Dear colleague,

A p-i-n diode carrying a forward bias current $I$ presents to a radio-frequency (RF) signal the resistance

$$R_0=\frac{W^2}{(\mu_n+\mu_p)\,\tau I},$$

in which the junction area does not appear. Here $W$ is the width of the intrinsic region (i-region), $\mu_n$ and $\mu_p$ are the electron and hole mobilities, and $\tau$ is the carrier lifetime. The formula requires uniform high-level injection, recombination confined to the i-region, and a signal too fast for the stored carriers to follow. In eight problems I derive it, turn its conditions on injection and frequency into inequalities, and apply it to a model of your silicon diode, which has a 50 µm i-region and carries 10 mA.

## Premises and conventions

The i-region has cross-section $A$ and occupies $-d<x<d$, with $d=W/2$. The p⁺ layer lies to its left and the n⁺ layer to its right, so that forward current flows toward positive $x$. The elementary charge is $q$, the permittivity is $\varepsilon$, and $V_T=k_BT/q$ at the uniform temperature $T$. The total current is

$$i(t)=I+\mathrm{Re}\,(\hat I e^{j\omega t}),$$

where $j^2=-1$ and a hat marks a complex peak amplitude. I ask you to grant six premises.

1. Carriers move in one dimension by drift and diffusion, with constant mobilities and with diffusion coefficients $\mu_nV_T$ and $\mu_pV_T$ given by the Einstein relation.
2. Injection is at high level: the carrier densities far exceed the majority-carrier density $N$ of the unbiased i-region. The region is neutral, so electrons and holes have the same density $n(x,t)$.
3. Pairs recombine in the i-region at the rate $n/\tau$ per unit volume, with constant $\tau$.
4. Nothing recombines elsewhere: no electron current enters the p⁺ layer, no hole current enters the n⁺ layer, and no carriers are lost at the side walls.
5. Displacement current is left out, in the i-region and at the junctions. The conduction current density $J=i/A$ is then independent of $x$.
6. The end layers and contacts have no resistance. The majority carriers of each end layer have a fixed density there and are in Boltzmann equilibrium across the adjoining junction, which has no thickness.

I use the abbreviations

$$\mu=\mu_n+\mu_p,\qquad B=\frac{\mu_n-\mu_p}{\mu},\qquad D=\frac{2\mu_n\mu_p}{\mu}V_T=\frac{1-B^2}{2}\,\mu V_T .$$

Both mobilities are positive, so $|B|<1$. With $E$ the electric field and a prime denoting $\partial/\partial x$, premises 1 and 2 give the current densities

$$J_n=q\mu_n(nE+V_Tn'),\qquad J_p=q\mu_p(nE-V_Tn'). \tag{1}$$

## Problem 1. The stored charge

*Let $Q=qA\int_{-d}^{d}n\,dx$ be the charge of the stored holes, equal in magnitude to that of the stored electrons. Find its steady value and its response to the RF current.*

**Solution.** The continuity equation for holes is

$$\frac{\partial n}{\partial t}=-\frac1q\frac{\partial J_p}{\partial x}-\frac n\tau. \tag{2}$$

Multiply it by $qA$ and integrate over the i-region. The current term becomes $A[J_p(-d)-J_p(d)]$. By premise 4 the holes carry the whole current at $x=-d$ and none of it at $x=d$, so this term equals $i$, and

$$\frac{dQ}{dt}=i-\frac Q\tau .$$

No assumption about the shape of $n(x)$ has entered. The equation is linear, so once transients have decayed the steady and oscillating parts separate:

$$Q_0=I\tau,\qquad \hat Q=\frac{\hat I\tau}{1+j\omega\tau},\qquad \frac{|\hat Q|}{Q_0}=\frac{|\hat I|/I}{\sqrt{1+\omega^2\tau^2}}. \tag{3}$$

For $\omega\tau\gg1$ the fractional change of the charge is smaller than that of the current by the factor $\omega\tau$. Your bias therefore sets the number of carriers, and their mean density is

$$\bar n=\frac{Q_0}{qAW}=\frac{I\tau}{qAW}. \tag{4}$$

## Problem 2. The resistance of the stored carriers

*Find the voltage across the i-region for a given density profile. Then take the profile to be uniform and fixed in time, and find the resistance.*

**Solution.** The sum of the two currents in (1) is $J=q\mu nE+q\mu BV_Tn'$. Solving for the field gives

$$E=\frac{J}{q\mu n}-BV_T\frac{n'}{n}. \tag{5}$$

Integration across the region yields

$$\int_{-d}^{d}E\,dx=i\,R[n]+BV_T\ln\frac{n(-d)}{n(d)},\qquad R[n]=\int_{-d}^{d}\frac{dx}{qA\mu n}. \tag{6}$$

The logarithmic term depends on the current through the densities alone. If the profile stays fixed while the current oscillates, that term is constant, and the RF voltage is $\hat I R[n]$. For the uniform profile $n=\bar n$, equations (3) and (4) give

$$R_0=\frac{W}{qA\mu\bar n}=\frac{W^2}{\mu Q_0}=\frac{W^2}{(\mu_n+\mu_p)\,\tau I}. \tag{7}$$

The area cancels because the conductance depends on the product $A\bar n$, which (4) fixes at $I\tau/(qW)$. If you double the area at the same current, you halve the density. One factor of $W$ in (7) is the length of the conducting path, and the other comes from spreading the charge $I\tau$ over that length.

This step used two further suppositions, a uniform profile and a fixed one. Problems 3 and 4 derive the condition for the first, and Problems 5 and 6 derive the condition for the second.

## Problem 3. The density profile

*Eliminate the field from the hole current, and find the steady density $n_0(x)$ at the bias current $I$.*

**Solution.** Insert (5) into the hole current of (1). Since $\mu_p/\mu=(1-B)/2$ and $\mu_p(1+B)V_T=D$, the result is

$$J_p=\frac{1-B}{2}\,J-qDn'.$$

By premise 5 the first term does not depend on $x$, so (2) becomes the ambipolar diffusion equation

$$\frac{\partial n}{\partial t}=Dn''-\frac n\tau. \tag{8}$$

The conditions $J_p(-d)=J$ and $J_p(d)=0$ fix the slopes at the two edges:

$$qDn'(-d)=-\frac{1+B}{2}\,J,\qquad qDn'(d)=\frac{1-B}{2}\,J. \tag{9}$$

Define the diffusion length, the reduced half-width and the reduced coordinate by

$$L=\sqrt{D\tau},\qquad u=\frac{W}{2L},\qquad s=\frac xd ,$$

and write $n_0=\bar n\,g_u(s)$. In the steady state (8) reads $d^2g_u/ds^2=u^2g_u$. With (4), the conditions (9) say that $dg_u/ds$ equals $-(1+B)u^2$ at $s=-1$ and $(1-B)u^2$ at $s=1$. The combination of $\cosh us$ and $\sinh us$ with these slopes is

$$g_u(s)=u\left[\frac{\cosh us}{\sinh u}-B\,\frac{\sinh us}{\cosh u}\right]. \tag{10}$$

Let angle brackets denote the average $\langle f\rangle=\frac12\int_{-1}^{1}f\,ds$. The odd term of (10) averages to zero and the even term to one, so $\langle g_u\rangle=1$, in agreement with (4). The edge values are

$$g_-=g_u(-1)=u(\coth u+B\tanh u),\qquad g_+=g_u(1)=u(\coth u-B\tanh u).$$

For $\mu_n>\mu_p$ the density is thus higher at the p⁺ edge than at the n⁺ edge. Expanding (10) for small $u$ gives

$$g_u(s)=1+u^2\left(\frac{s^2}{2}-\frac16-Bs\right)+O(u^4). \tag{11}$$

The injection becomes uniform as $W/2L$ tends to zero. The shape of the profile depends on neither the current nor the area.

## Problem 4. The resistance of the nonuniform profile

*Evaluate $R[n_0]$. Show that it is at least $R_0$, and find the leading term of the excess.*

**Solution.** By (6) and (7),

$$R[n_0]=R_0F,\qquad F=\langle 1/g_u\rangle .$$

Define $y_0$ by $\tanh y_0=B\tanh u$, and put $k=1/\cosh y_0=\sqrt{1-B^2\tanh^2u}$. The two terms of (10) then combine into

$$g_u(s)=\frac{uk}{\sinh u}\cosh(us-y_0).$$

Because $|y_0|<u$, the profile has its minimum inside the i-region, with the positive value $uk/\sinh u$. An antiderivative of $1/\cosh y$ is $\arctan(\sinh y)$, so

$$F=\frac{\sinh u}{2ku^2}\left[\arctan\sinh(u-y_0)+\arctan\sinh(u+y_0)\right].$$

By the addition formula, the sum of the two angles has the tangent $2z/(1-z^2)$ with $z=k\sinh u$. The sum lies between $0$ and $\pi$, so it equals $2\arctan z$, and

$$F=\frac{\sinh u}{ku^2}\,\arctan(k\sinh u). \tag{12}$$

For the bound, average the identity $1/g=1-(g-1)+(g-1)^2/g$ and use $\langle g_u\rangle=1$:

$$F=1+\left\langle\frac{(g_u-1)^2}{g_u}\right\rangle\ge1 .$$

This argument holds for any positive profile of unit mean. Among all distributions of a given charge, the uniform one therefore has the least resistance.

Now insert (11). The even part of the bracket in (11) has the mean square $1/45$, the odd part has the mean square $B^2/3$, and their product averages to zero. Hence

$$F=1+\left(\frac1{45}+\frac{B^2}{3}\right)u^4+O(u^6). \tag{13}$$

The density departs from uniformity at second order in $W/2L$, whereas the resistance departs from (7) at fourth order.

## Problem 5. The impedance at the terminals

*Let the density respond to the RF current. Include the voltage steps at the junctions, and find the small-signal impedance $Z=\hat V/\hat I$ that you would measure between the contacts.*

**Solution.** By premise 6, the hole density at $x=-d$ is the fixed density in the p⁺ layer times a Boltzmann factor. The potential drop from that layer into the i-region is therefore $V_T\ln[n(-d)/\bar n]$ plus a constant. The same argument for electrons gives a drop $V_T\ln[n(d)/\bar n]$, plus a constant, from the i-region into the n⁺ layer. Adding both drops to (6) gives the terminal voltage

$$V=i\,R[n]+V_T\left[(1+B)\ln\frac{n(-d)}{\bar n}+(1-B)\ln\frac{n(d)}{\bar n}\right]+\text{const}. \tag{14}$$

Equations (8) and (9) are linear in $n$ and $J$, so the density has the form $n_0+\mathrm{Re}\,(\hat n e^{j\omega t})$. Its amplitude obeys $D\hat n''=(1+j\omega\tau)\hat n/\tau$, with the slopes (9) set by $\hat I/A$. This is Problem 3 again, with $I$ replaced by $\hat I$ and $\tau$ by $\tau/(1+j\omega\tau)$. Making these replacements in (4) and (10), we obtain

$$\hat n=\bar n\,\frac{\hat I}{I}\,\frac{g_v(s)}{1+j\omega\tau},\qquad v=u\sqrt{1+j\omega\tau}, \tag{15}$$

where $g_v$ is (10) with $v$ in place of $u$, and the root has a positive real part.

For the small-signal limit I require $|\hat n|\ll n_0$ throughout the i-region. To first order, $1/n$ then changes by $-\hat n/n_0^2$ and $\ln n$ by $\hat n/n_0$. The oscillating part of (14), divided by $\hat I$, is

$$Z=R_0F+Z_m+Z_e, \tag{16}$$

with

$$Z_m=-\frac{R_0}{1+j\omega\tau}\left\langle\frac{g_v}{g_u^2}\right\rangle,$$

$$Z_e=\frac{V_T/I}{1+j\omega\tau}\left[(1+B)\frac{g_v(-1)}{g_-}+(1-B)\frac{g_v(1)}{g_+}\right].$$

The first term of (16) is the resistance of the fixed profile. The modulation term $Z_m$ arises because the bias current flows through an oscillating resistance. The edge term $Z_e$ arises from the oscillation of the two edge densities in (14).

Each of the three terms is proportional to $1/I$, and none contains $A$. The ratio $Z/R_0$ is consequently independent of both bias and area.

At $\omega=0$ we have $v=u$, so that $Z_m=-R_0F$ and $Z=2V_T/I$. The resistance of the i-region drops out of the static slope, because the voltage $IR_0F$ across it does not change with $I$. Within these premises you cannot read $R_0$ from the slope of the static current–voltage curve.

## Problem 6. The RF limit and its range of validity

*Find the conditions under which (16) reduces to $R_0$. Then find the limits that premises 2 and 5, applied to the i-region, put on the area.*

**Solution.** Take $\omega\tau\gg1$ and $\mathrm{Re}\,v\gg1$. Then $v\simeq d\sqrt{j\omega/D}$, and (10) becomes

$$g_v(s)\simeq v\left[(1+B)e^{-v(1+s)}+(1-B)e^{-v(1-s)}\right].$$

The oscillating density is confined to two edge layers, with a thickness of order $\delta=\sqrt{D/\omega}$. Since $\delta/L=1/\sqrt{\omega\tau}$ is small, $g_u$ may be replaced by its edge value within each layer. Each exponential times $v$ integrates to one, so

$$Z_m\simeq\frac{jR_0}{2\omega\tau}\left[\frac{1+B}{g_-^2}+\frac{1-B}{g_+^2}\right]. \tag{17}$$

For the edge term, the definitions of $u$ and $D$ turn (7) into $R_0=2u^2(1-B^2)V_T/I$. Using this together with $1+j\omega\tau=v^2/u^2$ and $g_v(\mp1)\simeq v(1\pm B)$, we find

$$Z_e\simeq\frac{R_0}{2(1-B^2)\,v}\left[\frac{(1+B)^2}{g_-}+\frac{(1-B)^2}{g_+}\right]. \tag{18}$$

Thus $Z_m$ falls as $1/\omega$, while $Z_e$ falls as $1/\sqrt\omega$ with a phase approaching $-\pi/4$. For small $u$ both $g_-$ and $g_+$ tend to one, and the two terms become $jR_0/(\omega\tau)$ and $R_0(1+B^2)/[(1-B^2)v]$. With (13), the conditions for $Z\simeq R_0$ are

$$\left(\frac{W}{2L}\right)^4\ll1,\qquad \omega\tau\gg1,\qquad \frac{W}{2\delta}\gg\frac{1+B^2}{1-B^2}. \tag{19}$$

The first makes the profile uniform enough, and the second holds the total charge fixed. The third makes the RF voltage of the edge layers small compared with that of the interior.

In the same limit, (15) gives the fractional oscillation of the edge densities:

$$\frac{|\hat n(\mp d)|}{n_0(\mp d)}\simeq\frac{|\hat I|}{I}\,\frac{(1\pm B)\,u}{g_\mp\sqrt{\omega\tau}}. \tag{20}$$

Because of the factor $1/\sqrt{\omega\tau}$, your RF amplitude may exceed the bias current while the small-signal requirement still holds.

The area enters through the premises. Take the profile to be nearly uniform, so that $\bar n$ represents the density throughout the i-region. High-level injection then requires $\bar n\gg N$. The ratio of displacement current to conduction current in the interior is $\omega\varepsilon/(q\mu\bar n)=\omega R_0C$, where $C=\varepsilon A/W$. For neutrality, consider a field of order $V_T/\delta$ that varies over the length $\delta$. By Gauss's law it needs a difference between the hole and electron densities which, relative to $\bar n$, is of order

$$\eta=\frac{\varepsilon V_T}{q\bar n\delta^2}=\frac{2\,\omega R_0C}{1-B^2}.$$

Since $\eta>\omega R_0C$, the requirement $\eta\ll1$ covers both neutrality and the displacement current in the i-region. Written as limits on the area, $\bar n\gg N$ and $\eta\ll1$ are

$$A\ll\frac{I\tau}{qWN},\qquad A\ll\frac{(1-B^2)\,W}{2\omega\varepsilon R_0}. \tag{21}$$

## Problem 7. The diode as a series switch or attenuator

*Place the diode in series between a source and a load, both of real impedance $Z_0$, with a bias network that draws no RF current. Find the insertion loss and the bias that gives a prescribed loss.*

**Solution.** A source of open-circuit amplitude $\hat V_s$ puts $\hat V_sZ_0/(2Z_0+Z)$ across the load. With the diode replaced by a short circuit, it puts $\hat V_s/2$ there. The insertion loss $\Lambda$ is the ratio of the load power without the diode to that with it, expressed in decibels:

$$\Lambda=20\log_{10}\left|1+\frac{Z}{2Z_0}\right|. \tag{22}$$

Under the six premises and the conditions (19) we may put $Z=R_0$. Solving (22) for $R_0$ and inserting (7) gives

$$I=\frac{W^2}{2Z_0\,\mu\tau\,\left(10^{\Lambda/20}-1\right)}. \tag{23}$$

You can thus set the attenuation with the bias current. At a fixed loss and a fixed product $\mu\tau$, doubling the width of the i-region costs four times the current.

## Problem 8. Your silicon diode

*Take $W$ = 50 µm, $I$ = 10 mA and $T$ = 300 K, with an RF current of amplitude 50 mA at 1 GHz and $Z_0$ = 50 Ω. Find the RF resistance, check the conditions, and find the loss of a series switch.*

*For the relative permittivity of silicon use 11.7, a compiled room-temperature value (Ioffe Institute). The remaining parameters are assumed for a model diode: $\mu_n$ = 1200 cm²/(V s), $\mu_p$ = 400 cm²/(V s), $\tau$ = 2 µs, $A$ = 0.1 mm² and $N$ = 10¹³ cm⁻³. The results belong to this model.*

**Solution.** *Resistance.* By (3) the stored charge is 20 nC, and by (4) the mean density is 2.50 × 10¹⁶ cm⁻³. The sum of the mobilities is 1600 cm²/(V s). Equation (7) then gives

**$R_0$ = 0.781 Ω.**

An assumed larger area of 0.4 mm² lowers the density to 6.24 × 10¹⁵ cm⁻³ and leaves this resistance unchanged.

*Uniformity.* The assumed mobilities give $B$ = 0.50 and $D$ = 15.5 cm²/s, so that $L$ = 55.7 µm and $u$ = 0.449. The density is 1.16 times its mean at the p⁺ edge, 0.946 times its mean at the minimum, and 0.972 times its mean at the n⁺ edge. Equation (12) gives $F$ = 1.0036. This nonuniformity raises the resistance by less than one per cent.

The excess resistance $F-1$ falls twice as steeply toward small $u$ as the excess density $g_--1$ at the p⁺ edge, when both are plotted on logarithmic axes at fixed $B$ = 0.50. At your $u$ = 0.449, an edge density 16 per cent above the mean therefore goes with a resistance only 0.36 per cent above $R_0$. The leading term of (13) follows the exact result (12) for small $u$ and increasingly overestimates it as the i-region widens.

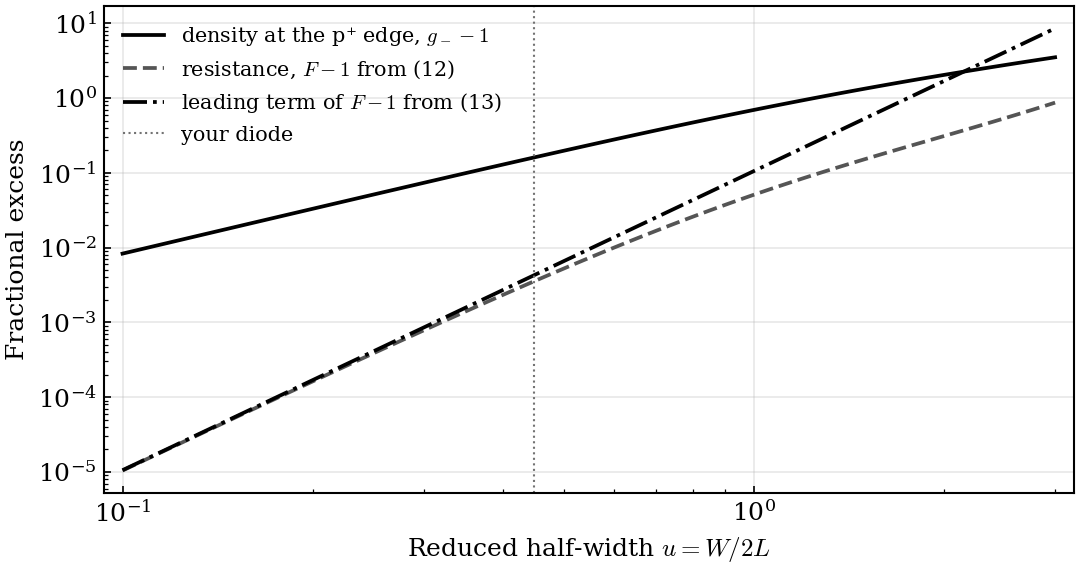

*Frequency.* At 1 GHz, $\omega\tau$ = 1.26 × 10⁴ and $\delta$ = 0.497 µm. The ratio $W/2\delta$ is 50.3, against 1.67 on the right of the last condition in (19). Both frequency conditions are met.

*Amplitude.* The RF amplitude is 5.0 times the bias current. By (3) it modulates the stored charge by the fraction 4.0 × 10⁻⁴. By (20) it modulates the density by 2.6 per cent at the p⁺ edge and by 1.0 per cent at the n⁺ edge, so the small-signal requirement is met.

*Area.* The mean density is 2500 times $N$. The capacitance $C$ is 0.207 pF, which gives $\omega R_0C$ = 0.0010 and $\eta$ = 0.0027. The two limits in (21) are 250 mm² and 37 mm², and both assumed areas lie far below them.

*Terminal impedance.* The terms of (16), evaluated without the high-frequency approximations, are as follows.

| Contribution | Value in Ω |
|---|---|
| Uniform resistance $R_0$ | 0.781 |
| Nonuniformity, $R_0(F-1)$ | 0.00278 |
| Edge term, real part | 0.0161 |
| Edge term, imaginary part | −0.0161 |
| Modulation term, modulus | 5.14 × 10⁻⁵ |
| Total, real part | 0.800 |
| Total, imaginary part | −0.0160 |

The real part of $Z$ exceeds $R_0$ by 2.4 per cent, and the edge term supplies most of the excess. If you lower the frequency to 100 MHz, (18) shows that the real part of the edge term grows to 6.5 per cent of $R_0$.

*Switch.* By (23), a loss of 0.1 dB requires a bias of 6.75 mA. At your bias of 10 mA, the model diode has the forward RF resistance $R_0$ = 0.781 Ω, for which (22) gives an insertion loss of 0.0676 dB; with the full impedance (16) the loss is 0.0692 dB.

With best regards